# Airy levels of the triangular inversion well, with a two-function model

## Statement

**Premises and conventions.** An electron with constant effective mass $m_z$ moves along $z>0$, into the semiconductor. The interface at $z=0$ is a hard wall, so $\psi(0)=0$. The field has constant magnitude $F$ and the potential energy is $V=qFz$ with $q>0$. Energies count from the band edge at the wall, and motion parallel to the interface is left out. The levels are numbered $j=0,1,2,\dots$ and $-a_j$ are the zeros of the Airy function, $\mathrm{Ai}(-a_j)=0$, with $0<a_0<a_1<\dots$

**General result.** With the length

$$\ell=\left(\frac{\hbar^2}{2m_z qF}\right)^{1/3}$$

the bound states, their energies and their mean distances from the wall are

$$\psi_j(z)\propto \mathrm{Ai}\!\left(\frac{z}{\ell}-a_j\right),\qquad E_j=a_j\,qF\ell=a_j\left(\frac{\hbar^2}{2m_z}\right)^{1/3}(qF)^{2/3},\qquad \langle z\rangle_j=\frac{2E_j}{3qF}.$$

For large $j$, $a_j\simeq\left[\tfrac{3\pi}{2}\left(j+\tfrac34\right)\right]^{2/3}$.

**Two-function model.** Two levels need at least two basis functions. Take, with $x=z/\ell$ and a pure number $b>0$,

$$f_0=\sqrt{\tfrac{b^3}{2}}\;x\,e^{-bx/2},\qquad f_1=\sqrt{\tfrac{b^3}{6}}\;x\,(3-bx)\,e^{-bx/2}.$$

In this basis the energies are $E_\pm=\varepsilon_\pm\,qF\ell$ with

$$\varepsilon_\pm=\frac{5w+24\pm4\sqrt{w^2-3w+9}}{6\,(2w)^{1/3}},\qquad w=\frac{b^3}{2}.$$

The lower sign belongs to the lower level. Let each level take the value of $w$ that minimises its own energy. Then the model has these properties:

1. Both energies vary as $m_z^{-1/3}F^{2/3}$, as the Airy levels do.
2. Both levels obey $\langle z\rangle=2E/(3qF)$, as the Airy levels do.
3. The numbers $\varepsilon_-$ and $\varepsilon_+$ replace $a_0$ and $a_1$ and lie above them.

Properties 1 and 2 are identities, not approximations.

## Numbers

The example is a model channel of the InGaAs kind with an assumed mass $m_z$ of 0.043 free-electron masses, in a field of 3 × 10⁵ V/cm. These two values give $\ell$ = 3.09 nm and an energy unit $qF\ell$ of 92.7 meV.

| Quantity | Lower level | Upper level |
|---|---|---|
| Airy number $a_j$ | 2.338 | 4.088 |
| Large-$j$ formula for $a_j$ | 2.320 | 4.082 |
| Model $\varepsilon$, each level at its own $w$ | 2.353 | 4.643 |
| Model $\varepsilon$, common $w=3$ | 2.476 | 4.678 |
| Airy energy (meV) | 217 | 379 |
| Model energy, own $w$ (meV) | 218 | 431 |
| Airy $\langle z\rangle$ (nm) | 4.82 | 8.42 |
| Model $\langle z\rangle$, own $w$ (nm) | 4.85 | 9.57 |

At its own $w$ the model lies above the Airy energy by 0.66 % for the lower level and by 14 % for the upper one. Since $\langle z\rangle$ is proportional to $E$ at fixed field in both descriptions, the mean distances differ by the same percentages.

The exponents show when the field falls to one eighth, 3.75 × 10⁴ V/cm. The length $\ell$ doubles and every energy falls to one quarter. The lower level then lies at 54.2 meV in the Airy solution and at 54.6 meV in the model, and the ratio of the two is unchanged.

The field $F$ is varied in the figure at the fixed mass $m_z$ of 0.043 free-electron masses, and the curves give the two lowest Airy energies and the two model energies, each at its own $w$. For the lower level the model nearly coincides with the Airy solution over the whole range. For the upper level it lies clearly above, and the gap in energy widens as the field rises.

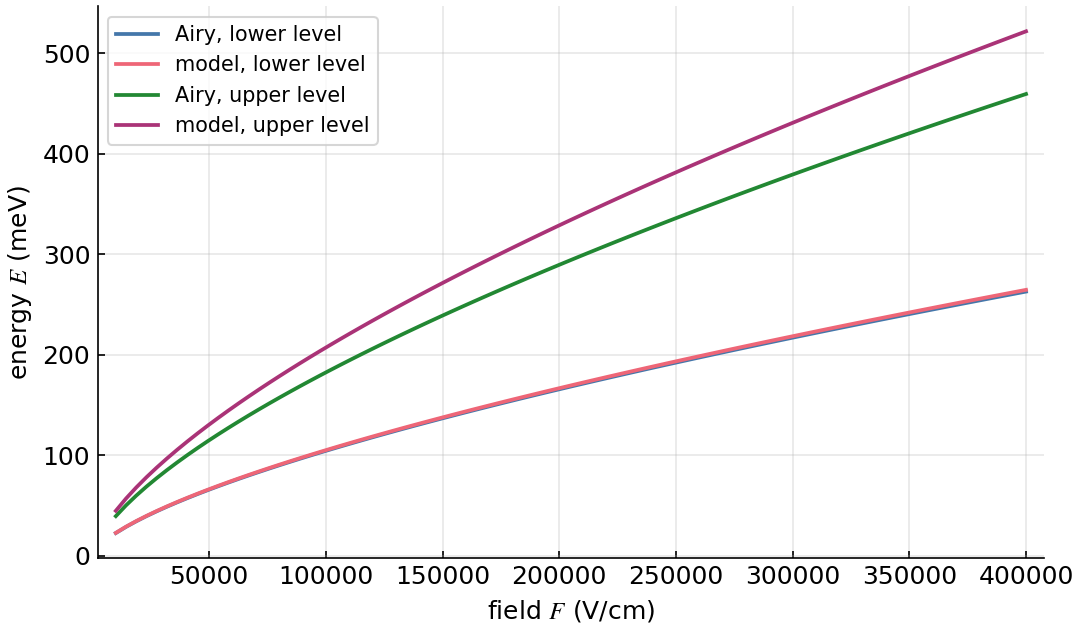

## Proof of the general result

**Scaling.** The equation to solve is

$$-\frac{\hbar^2}{2m_z}\psi''+qFz\,\psi=E\psi.$$

Put $z=\ell x$ and $E=\varepsilon\,qF\ell$. The kinetic term acquires the factor $\hbar^2/(2m_z\ell^2)$, which equals $qF\ell$ by the definition of $\ell$. Division by $qF\ell$ leaves

$$-\phi''+x\phi=\varepsilon\phi,\qquad \phi(0)=0 .$$

No parameter remains, so the values of $\varepsilon$ are pure numbers. All dependence on mass and field sits in

$$qF\ell=\left(\frac{\hbar^2}{2m_z}\right)^{1/3}(qF)^{2/3}.$$

**Levels.** The equation reads $\phi''=(x-\varepsilon)\phi$, which is Airy's equation in the variable $x-\varepsilon$. Its solutions are combinations of $\mathrm{Ai}(x-\varepsilon)$ and $\mathrm{Bi}(x-\varepsilon)$. The second grows without bound as $x\to\infty$ and drops out. The wall then requires $\mathrm{Ai}(-\varepsilon)=0$, hence $\varepsilon=a_j$.

**Normalisation.** Airy's equation gives

$$\frac{d}{dx}\left[(x-a_j)\mathrm{Ai}^2(x-a_j)-\mathrm{Ai}'^2(x-a_j)\right]=\mathrm{Ai}^2(x-a_j).$$

The bracket vanishes at infinity and equals $-\mathrm{Ai}'^2(-a_j)$ at the wall. Therefore $\int_0^\infty \mathrm{Ai}^2(x-a_j)\,dx=\mathrm{Ai}'^2(-a_j)$, and the normalised state is

$$\psi_j(z)=\frac{\mathrm{Ai}(z/\ell-a_j)}{\sqrt{\ell}\,|\mathrm{Ai}'(-a_j)|}.$$

**Mean distance.** Let $\phi$ be a normalised eigenfunction, $t=\int_0^\infty\phi'^2dx$ its kinetic energy and $v=\int_0^\infty x\phi^2dx$ its potential energy, both in units of $qF\ell$. The stretched function $\sqrt\lambda\,\phi(\lambda x)$ is normalised and still vanishes at the wall. Its energy is

$$\varepsilon(\lambda)=\lambda^2t+\frac{v}{\lambda}.$$

The energy of an eigenfunction is stationary under every admissible variation, so the derivative at $\lambda=1$ vanishes and $2t=v$. With $t+v=a_j$ this gives $v=2a_j/3$. Since $v=\langle z\rangle_j/\ell$,

$$\langle z\rangle_j=\frac{2a_j\ell}{3}=\frac{2E_j}{3qF}.$$

**Large $j$.** Write $\mathrm{Ai}(-y)=M\sin\theta$ and $\mathrm{Bi}(-y)=M\cos\theta$ with $M>0$. The phase starts at $\theta=\pi/6$ for $y=0$ and rises with $y$, because the Wronskian of the two functions gives $d\theta/dy=1/(\pi M^2)$. The zero $a_j$ therefore lies at $\theta=(j+1)\pi$. The standard asymptotic form of the phase for large $y$ is $\theta\simeq\tfrac23y^{3/2}+\tfrac{\pi}{4}$. Equating the two expressions gives

$$\tfrac23a_j^{3/2}\simeq\pi\left(j+\tfrac34\right),$$

which is the stated formula.

## Proof for the two-function model

**Matrix.** Put $s=bx$ and use $\int_0^\infty s^ne^{-s}ds=n!$. The functions are normalised, since

$$\tfrac12\int_0^\infty s^2e^{-s}ds=1,\qquad \tfrac16\int_0^\infty s^2(3-s)^2e^{-s}ds=\tfrac16(18-36+24)=1.$$

They are orthogonal, since $\int_0^\infty s^2(3-s)e^{-s}ds=6-6=0$. The potential energy has the elements

$$\langle f_0|x|f_0\rangle=\frac3b,\qquad \langle f_1|x|f_1\rangle=\frac5b,\qquad \langle f_0|x|f_1\rangle=-\frac{\sqrt3}{b}.$$

For the kinetic energy, the derivatives with respect to $s$ of $se^{-s/2}$ and $s(3-s)e^{-s/2}$ are

$$\left(1-\tfrac s2\right)e^{-s/2},\qquad \left(3-\tfrac72s+\tfrac12s^2\right)e^{-s/2}.$$

The integrals of their squares are $\tfrac12$ and $\tfrac72$, and the integral of their product is $1$. With the normalising factors $\tfrac12$, $\tfrac16$ and $1/\sqrt{12}$, and a factor $b^2$ from the change of variable, the kinetic elements are $b^2/4$, $7b^2/12$ and $\sqrt3\,b^2/6$. The sum is

$$h=\begin{pmatrix}\dfrac{b^2}{4}+\dfrac3b & \sqrt3\left(\dfrac{b^2}{6}-\dfrac1b\right)\\ \sqrt3\left(\dfrac{b^2}{6}-\dfrac1b\right) & \dfrac{7b^2}{12}+\dfrac5b\end{pmatrix}.$$

**Eigenvalues.** Half the trace is $\dfrac{5b^2}{12}+\dfrac4b=\dfrac{5w+24}{6b}$. The square of half the splitting is

$$\left(\frac{b^2}{6}+\frac1b\right)^2+3\left(\frac{b^2}{6}-\frac1b\right)^2=\frac{b^4}{9}-\frac{2b}{3}+\frac{4}{b^2}=\frac{4(w^2-3w+9)}{9b^2}.$$

Adding and subtracting its root gives the stated $\varepsilon_\pm$. The quadratic $w^2-3w+9$ has no real zero, so the two levels never meet.

**A common scale.** At $b^3=6$, or $w=3$, the off-diagonal element vanishes. The functions $f_0$ and $f_1$ are then themselves the eigenvectors, with

$$\varepsilon_-=\tfrac34\,6^{2/3},\qquad \varepsilon_+=\tfrac{17}{12}\,6^{2/3}.$$

The same value $b^3=6$ minimises the first diagonal element, so $\tfrac34\,6^{2/3}$ is also the best energy of $f_0$ alone. The second function lowers this energy once $b$ is allowed to change.

**A scale for each level.** Write $S=\sqrt{w^2-3w+9}$. Setting the derivative of $w^{-1/3}(5w+24\pm4S)$ to zero gives

$$(5w-12)\,S=\pm\,(18+3w-4w^2).$$

Squaring and collecting terms turns this into

$$9\,(w-3)\,(w^3-16w^2+48w-36)=0 .$$

The cubic changes sign between 1 and 2 and between $\tfrac{12}{5}$ and $\tfrac52$. It is negative at $w=3$ and positive for large $w$, so it changes sign once more above 3. These intervals hold its three roots:

$$w_a\in(1,2),\qquad w_b\in\left(\tfrac{12}{5},\tfrac52\right),\qquad w_c>3.$$

The signs of $5w-12$ and $18+3w-4w^2$ decide which level each root serves. They agree at $w_b$, which belongs to the upper level. They differ at $w_a$, at $w_c$ and at $w=3$, which belong to the lower level.

Both $\varepsilon_-$ and $\varepsilon_+$ grow without bound as $w\to0$ and as $w\to\infty$. The single stationary point $w_b$ = 2.471 is therefore the minimum of the upper level. For the lower level the three stationary values are 2.432 at $w_a$ = 1.180, 2.476 at $w=3$ and 2.353 at $w_c$ = 12.35. The smallest of them, at $w_c$, is the minimum.

**Property 1.** The minimising values of $w$ are roots of an equation with pure-number coefficients. They do not depend on mass or field, and neither do the resulting $\varepsilon_\pm$. Hence $E_\pm=\varepsilon_\pm qF\ell$ has the mass and field dependence of $qF\ell$. In physical units the decay constant of the basis functions is $b/(2\ell)$, so the functions contract as $\ell$ does when the field rises.

**Property 2.** The matrix has the form $h=b^2T+X/b$ with constant matrices $T$ and $X$. Let $t$ and $v$ be the kinetic and potential energies of a normalised eigenvector. The Hellmann–Feynman theorem, applied to a non-degenerate level, gives

$$b\,\frac{d\varepsilon}{db}=2t-v=2\varepsilon-3v,\qquad\text{hence}\qquad v=\frac23\,\varepsilon-\frac b3\,\frac{d\varepsilon}{db}.$$

At a stationary point the last term vanishes and $v=2\varepsilon/3$, which is $\langle z\rangle=2E/(3qF)$. This is the stretching argument of the general proof, with $b$ in the role of $\lambda$.

The common scale $w=3$ shows both cases. It is stationary for the lower level, where $v=3/b=b^2/2$ equals two thirds of $\tfrac34b^2$. It is not stationary for the upper level, where $v=5/b=\tfrac56b^2$, while two thirds of $\varepsilon_+$ is $\tfrac{17}{18}b^2$. The difference, $b^2/9$, is the term $\tfrac b3\,d\varepsilon_+/db$.

**Property 3.** The operator $-d^2/dx^2+x$ with a wall at $x=0$ is bounded below and has discrete levels, because its potential rises without limit. Both basis functions vanish at the wall and have finite energy. By the min–max theorem the ordered eigenvalues in any such basis satisfy

$$\varepsilon_-\ge a_0,\qquad \varepsilon_+\ge a_1 .$$

The inequalities hold for every $b$, so they survive when each level takes its own. Equality is excluded: it would make a polynomial times an exponential an eigenfunction, and no such function satisfies Airy's equation.

**Wave functions.** The eigenvector for a level $\varepsilon$ is $f_0+rf_1$ up to normalisation, with

$$r=\frac{\varepsilon-h_{00}}{h_{01}}$$

where $h_{01}\ne0$. Up to a constant factor this is

$$x\left[\sqrt3+r\,(3-bx)\right]e^{-bx/2}.$$

At $w_c$ the ratio is $r$ = −0.430. Both coefficients of the linear polynomial in the bracket are then positive, so the lower state has no node for $x>0$, like $\mathrm{Ai}(x-a_0)$. At $w_b$ the ratio is $r$ = −12.0, and the bracket vanishes at $x$ = 1.68. The upper state has one node, like $\mathrm{Ai}(x-a_1)$, whose node lies at $x=a_1-a_0$ = 1.75.